Appendix: Rayleigh law from a uniform Preisach density

A1. Premises and conventions

A ferroelectric is subjected to a spatially uniform field E along one axis. P and D are the components of polarisation and electric displacement along that axis, with D = ε₀E + P in SI units. The response is rate-independent: P depends on the sequence of field values and not on the speed at which they are traversed.

The polarisation is the sum of a reversible part and a switching part. The reversible part is linear and is written (ε_i − ε₀)E, where ε_i is an absolute permittivity. The switching part comes from independent bistable units, called hysterons. Each has a state γ = ±1 and two switching fields a and b, with b ≤ a. The state becomes +1 when a rising field reaches a, becomes −1 when a falling field reaches b, and otherwise keeps its value. Hysterons with switching fields in the element da db contribute ρ(a,b) γ da db to P. The density ρ is integrable over the half-plane b ≤ a.

Three further premises are used.

(i) Uniform density near the origin: ρ(a,b) = g, a constant, for −E_m ≤ b ≤ a ≤ E_m.

(ii) Symmetry under field reversal: ρ(a,b) = ρ(−b,−a).

(iii) An unpoled initial state: hysterons at (a,b) and (−b,−a) start in opposite states, except on the line a + b = 0, which has zero area.

Starting from this state, the field is cycled between +E₀ and −E₀, with 0 < E₀ ≤ E_m and no intermediate reversals. The closed loop considered below is the one followed after both extremes have been visited.

A2. Which hysterons contribute

The half-plane b ≤ a divides into four regions.

Region I: −E₀ ≤ b ≤ a ≤ E₀. These hysterons switch up and down in every cycle.

Region II: a ≤ E₀ and b < −E₀. These are set to +1 at the upper extreme at the latest, and the field never reaches b, so they stay at +1.

Region III: a > E₀ and b ≥ −E₀. These are set to −1 at the lower extreme at the latest, and the field never reaches a, so they stay at −1.

Region IV: a > E₀ and b < −E₀. These keep their initial state.

The reflection (a,b) → (−b,−a) exchanges regions II and III, apart from boundary lines of zero area. By premise (ii) their contributions are equal and opposite, and they cancel. The same reflection maps region IV onto itself, and by premises (ii) and (iii) its total contribution is zero. The switching polarisation P_s therefore comes from region I, where the density is g.

A3. The two branches

At E = +E₀ every hysteron in region I is in state +1. The region is a right triangle with two sides of length 2E₀, so its area is 2E₀² and

P_s(+E₀) = 2gE₀².   (1)

Let the field now fall from E₀ to E. The hysterons with b > E have switched to −1, and those with b < E are still at +1. The switched ones fill the triangle E < b ≤ a ≤ E₀, whose area is

∫ from E to E₀ of (E₀ − b) db = (E₀ − E)²/2.   (2)

Each switched hysteron changes γ by −2, so the polarisation changes by −2g times this area:

P_s,fall(E) = 2gE₀² − g(E₀ − E)².   (3)

At E = −E₀ this gives −2gE₀², the value with all of region I in state −1. When the field rises from −E₀ to E, the hysterons with a < E switch to +1. They fill the triangle −E₀ ≤ b ≤ a < E, of area (E + E₀)²/2, and each changes γ by +2. Hence

P_s,rise(E) = −2gE₀² + g(E + E₀)².   (4)

Define the Rayleigh coefficient

α = 2g.   (5)

Expanding the squares in (3) and (4) gives

P_s,fall(E) = αE₀E + (α/2)(E₀² − E²),
P_s,rise(E) = αE₀E − (α/2)(E₀² − E²).   (6)

Adding the reversible part and ε₀E yields the Rayleigh law for the displacement:

D(E) = (ε_i + αE₀)E ± (α/2)(E₀² − E²),   (7)

with the upper sign for falling and the lower sign for rising field. The polarisation follows by subtracting ε₀E, which replaces ε_i by ε_i − ε₀ and leaves the hysteretic term unchanged. The slope of the line joining the loop tips is ε_i + αE₀, which is linear in the amplitude. At zero field the displacement is ±αE₀²/2.

A4. Loop area

The work supplied per unit volume in one cycle is W = ∮ E dD. Since the product ED returns to its initial value, W = −∮ D dE. Splitting the cycle into its falling and rising halves gives

W = ∫ from −E₀ to E₀ of [D_fall(E) − D_rise(E)] dE
  = α ∫ from −E₀ to E₀ of (E₀² − E²) dE
  = α(2E₀³ − 2E₀³/3)
  = 4αE₀³/3.   (8)

The linear term of (7) is common to both branches and drops out.

A5. Harmonics under a sinusoidal field

Let E = E₀ cos θ with θ = ωt. The field falls for 0 < θ < π and rises for π < θ < 2π. Because E₀² − E² = E₀² sin²θ, both branches of (7) combine into

D(θ) = (ε_i + αE₀)E₀ cos θ + (α/2)E₀² sin θ |sin θ|.   (9)

The function f(θ) = sin θ |sin θ| is odd, so its Fourier series has sine terms alone, f = Σ b_n sin nθ. It also obeys f(θ + π) = −f(θ), so b_n = 0 for even n. For odd n the two half-cycles contribute equally, and

b_n = (2/π) ∫ from 0 to π of sin²θ sin nθ dθ.   (10)

With sin²θ = (1 − cos 2θ)/2 and 2 cos 2θ sin nθ = sin(n+2)θ + sin(n−2)θ, the integrand becomes

(1/2) sin nθ − (1/4) sin(n+2)θ − (1/4) sin(n−2)θ.

For odd m, the integral of sin mθ from 0 to π is 2/m. The integral in (10) is therefore

1/n − 1/[2(n+2)] − 1/[2(n−2)] = 1/n − n/(n² − 4) = −4/[n(n² − 4)],

and

b_n = −8/[πn(n² − 4)] for odd n.   (11)

In particular, b₁ = 8/(3π) and b₃ = −8/(15π).

The complex permittivity of the fundamental is defined as ε′ − iε″ with time factor exp(+iωt). The fundamental part of D is then E₀(ε′ cos θ + ε″ sin θ). Comparison with (9) and b₁ gives

ε′ = ε_i + αE₀,   ε″ = 4αE₀/(3π).   (12)

The third-harmonic part of D is

D₃(θ) = −[4αE₀²/(15π)] sin 3θ.   (13)

It contains no cos 3θ term, so it is in quadrature with cos 3θ, and its amplitude is 4αE₀²/(15π). This is one fifth of the amplitude ε″E₀ of the quadrature part of the fundamental.

The loss in (12) agrees with the loop area. In ∮ E dD the field contains cos θ alone, and orthogonality leaves the term of dD/dθ proportional to cos θ, which is ε″E₀ cos θ. Thus

W = ε″E₀² ∫ from 0 to 2π of cos²θ dθ = πε″E₀²,   (14)

and inserting ε″ from (12) reproduces 4αE₀³/3.

A6. Numerical illustration: a model ferroelectric memory-oxide film

Consider a model capacitor with a homogeneous ferroelectric memory oxide of thickness d = 10 nm between plane electrodes, driven by a sinusoidal voltage of amplitude V₀ = 0.2 V. The field is taken as uniform, and the film obeys the premises of section A1. Its parameters are assumed: ε_i/ε₀ = 30, α/ε₀ = 250 nm/V, and a uniform hysteron density up to E_m = 0.03 V/nm.

The field amplitude is E₀ = V₀/d = 0.0200 V/nm. It lies below E_m, so equations (7) to (14) apply.

The falling branch of the switching polarisation P_s lies above the rising branch at every field between the loop tips, and their separation is largest at E = 0. Both branches are plotted from (6) for the model film, with E₀ = 0.0200 V/nm and α/ε₀ = 250 nm/V held fixed. The straight line αE₀E joins the tips and lies midway between the branches.

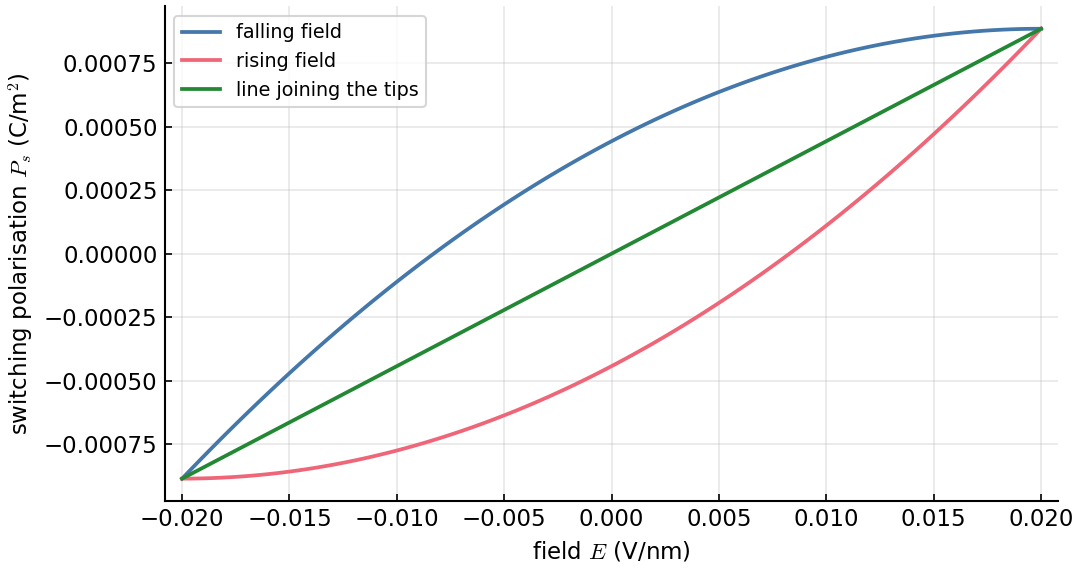

The switching contribution to the relative permittivity is αE₀/ε₀ = 5.00. Equation (12) then gives

ε′/ε₀ = 35.0,
ε″/ε₀ = 2.12,
tan δ = ε″/ε′ = 0.0606.

The displacement at zero field has magnitude αE₀²/2 = 4.43 × 10⁻⁴ C/m². The third-harmonic amplitude is 4αE₀²/(15π) = 7.52 × 10⁻⁵ C/m².

The work supplied per cycle is W = 4αE₀³/3 = 2.36 × 10⁴ J/m³. Multiplication by the thickness gives Wd = 2.36 × 10⁻⁴ J/m² of electrode area. These values are properties of the model film with the assumed parameters.